## How much Bi⁺ current can one hole of a two-grid ion source pass?

I am designing a broad-beam source that sends Bi⁺ ions onto a grounded silicon wafer. Two graphite grids extract the ions. The screen grid is at +3 kV and the accelerator grid is at −300 V. The screen is 0.5 mm thick, the spacing between the facing grid surfaces is 1.5 mm, and each of the 500 screen holes is 2 mm wide.

What is the largest current per hole? Do I gain by making the holes larger? And which spacing would allow 0.6 mA per hole?

---

## Answer

At fixed voltage and ion species, the space-charge limit of one hole depends on the grid geometry through a single ratio, (spacing + screen thickness)/(hole diameter). Enlarging everything together therefore gains nothing per hole. The five problems below derive this and then answer your questions.

**Conventions.** An ion has mass $M$ and charge $q=Ze$, with $e>0$. Currents are positive in the direction of ion motion. The grids are equipotentials, and the plasma edge is taken to be at the screen potential. $V_t$ is the total voltage between screen and accelerator, counted positive.

### Problem 1: the planar limit

Ions start at rest at $x=0$ and cross a planar gap of length $\ell$, falling through a voltage $V_t$. The flow is steady and collisionless, and the gap contains no electrons. Find the largest current density $J$.

**Solution.** Let $u(x)$ be the potential drop from the emitting plane, so $u(0)=0$ and $u(\ell)=V_t$. Energy conservation gives $v=\sqrt{2qu/M}$, and the charge density is $J/v$. Since the potential is a constant minus $u$, Poisson's equation reads

$$u''=\frac{J}{\varepsilon_0 v}=\frac{\kappa}{\sqrt u},\qquad \kappa=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2q}} .$$

Multiplying by $u'$, integrating from the emitter and doubling gives

$$u'^2=E_0^2+4\kappa\sqrt u ,$$

where $E_0=u'(0)$. An ion at rest enters the gap if the field does not push it back, so $E_0\ge 0$. Separating variables,

$$\ell=\int_0^{V_t}\frac{du}{\sqrt{E_0^2+4\kappa\sqrt u}} .$$

The integrand falls when either $E_0$ or $\kappa$ grows. With $\ell$ and $V_t$ fixed, a larger $E_0$ must be paid for by a smaller $\kappa$. The largest current therefore belongs to $E_0=0$, for which

$$\ell=\frac{2}{3}\,\frac{V_t^{3/4}}{\sqrt\kappa}\quad\Rightarrow\quad \kappa=\frac{4}{9}\,\frac{V_t^{3/2}}{\ell^2}.$$

Inserting the definition of $\kappa$ gives the Child law:

$$J_{\max}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\,\frac{V_t^{3/2}}{\ell^2}.$$

### Problem 2: from a plane to a hole

A screen hole has diameter $d$. The screen has thickness $t_s$, and the facing grid surfaces are $l_g$ apart. Model the plasma edge as a spherical cap that is attached to the upstream rim of the hole and centred on the axis, in the upstream face of the accelerator. Find the cap radius $\ell_e$. Then find the current limit, using the planar law with gap $\ell_e$ and the flat opening area $\pi d^2/4$.

**Solution.** Seen from the centre of the cap, the rim lies $l_g+t_s$ away along the axis and $d/2$ away from it. Pythagoras' theorem gives

$$\ell_e=\sqrt{(l_g+t_s)^2+\frac{d^2}{4}} .$$

Every point of the cap is at this distance from the centre, which is why the model takes $\ell_e$ as the gap length. Multiplying $J_{\max}$ by the opening area,

$$I_{\max}=\frac{\pi d^2}{4}\cdot\frac{4\varepsilon_0}{9}\sqrt{\frac{2Ze}{M}}\,\frac{V_t^{3/2}}{\ell_e^2}
=\frac{\pi\varepsilon_0}{9}\sqrt{\frac{2Ze}{M}}\;V_t^{3/2}\left(\frac{d}{\ell_e}\right)^2 .$$

The quotient $I_{\max}/V_t^{3/2}$ is the perveance limit of the hole. It contains the ion species and the geometry, but not the voltage.

The replacement of the curved region by a planar gap is a premise of this model, and the results below inherit it.

### Problem 3: what does a larger hole do?

Write $I_{\max}$ in terms of $S=(l_g+t_s)/d$. At fixed $V_t$ and ion species, find what happens (a) when $d$, $l_g$ and $t_s$ all grow by a factor $\lambda>1$, and (b) when $d$ alone grows.

**Solution.** Dividing $\ell_e^2$ by $d^2$ gives $(\ell_e/d)^2=S^2+1/4$, so

$$I_{\max}=\frac{I_0/4}{S^2+1/4},\qquad I_0=\frac{4\pi\varepsilon_0}{9}\sqrt{\frac{2Ze}{M}}\,V_t^{3/2}.$$

Since $S>0$, the formula stays below $I_0$ for every geometry.

(a) $S$ is unchanged, and so is the current per hole. The hole area grows by $\lambda^2$, so the current density in the hole falls by $\lambda^2$. If the total open area is kept, the total current falls by $\lambda^2$ as well.

(b) With $\ell_0=l_g+t_s$ fixed,

$$\frac{\partial}{\partial d}\,\frac{d^2}{\ell_0^2+d^2/4}=\frac{2\ell_0^2\,d}{(\ell_0^2+d^2/4)^2}>0 ,$$

so each hole passes more current. The current density varies as $1/\ell_e^2$, and $\ell_e$ grows with $d$. At fixed total open area, the total current therefore falls.

### Problem 4: which voltage belongs in the formula?

The screen is at $+V_b$, the accelerator at $-|V_a|$ and the wafer at zero potential. Find the ion energy at the wafer and the voltage $V_t$. By what factor does the negative accelerator bias raise the limit, compared with a grounded accelerator?

**Solution.** An ion starts at rest at potential $V_b$ and ends at potential zero, so it arrives with energy $qV_b$. The accelerator bias drops out, because the ion loses behind the accelerator the extra energy $q|V_a|$ that the bias gave it in front. The extraction gap, however, spans the whole difference

$$V_t=V_b+|V_a| .$$

At fixed geometry the limit therefore rises by the factor

$$\left(1+\frac{|V_a|}{V_b}\right)^{3/2}$$

with no change in the energy at the wafer.

### Problem 5: your Bi⁺ source

Apply the results to the source in the question. Take $Z=1$ and $M=$ 208.98 amu. Assume that the plasma can supply the limiting current at every hole, and that every extracted ion passes the accelerator.

**Solution.**

*Voltage.* The total voltage is $V_t=$ 3.30 kV. The accelerator bias raises the limit by a factor of 1.15, while the ions reach the wafer with 3.00 keV.

*Geometry.* The ratio is $S=$ 1.00, and the effective length is $\ell_e=$ 2.24 mm. The graphite grids enter through their dimensions and potentials; no other property of graphite appears in the formula.

*Current per hole.* The result of Problem 2 gives

$I_{\max}=$ **0.450 mA**,

which corresponds to a perveance of 2.38 nA V$^{-3/2}$ and a current density of 14.3 mA/cm² in the hole. All 500 holes together pass at most 225 mA.

*Larger holes.* The table keeps the total open area fixed, so doubling the diameter leaves a quarter of the holes.

| Design | Current per hole (mA) | Total current (mA) |
|---|---|---|
| As in the question | 0.450 | 225 |
| Diameter, spacing and thickness doubled | 0.450 | 56.3 |
| Diameter alone doubled | 1.13 | 141 |

Doubling everything leaves the current per hole as it was and cuts the total to a quarter. Doubling the diameter alone multiplies the current per hole by 2.50, but the total by 0.625. So larger holes do not raise the limit on the total current at fixed open area.

*Spacing for 0.6 mA per hole.* Solving the formula of Problem 3 for $S$ and then for the spacing gives

$$S=\frac{1}{2}\sqrt{\frac{I_0}{I_{\max}}-1},\qquad l_g=Sd-t_s .$$

At your voltages $I_0=$ 2.25 mA. The target current needs $S=$ 0.830, hence a spacing of **1.16 mm** with the hole diameter and screen thickness unchanged. The mean field $V_t/l_g$ between the facing grid surfaces then rises from 2.20 to 2.85 kV/mm.

The current limit per hole $I_{\max}$ is plotted against the spacing $l_g$ for Bi⁺, with the total voltage held at 3.30 kV, the hole diameter at 2 mm and the screen thickness at 0.5 mm. It falls steadily as the grids move apart and crosses the target of 0.6 mA at a spacing of 1.16 mm.

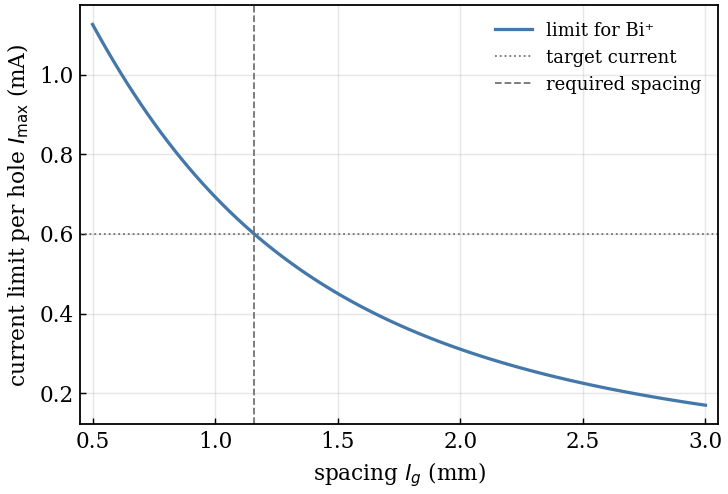

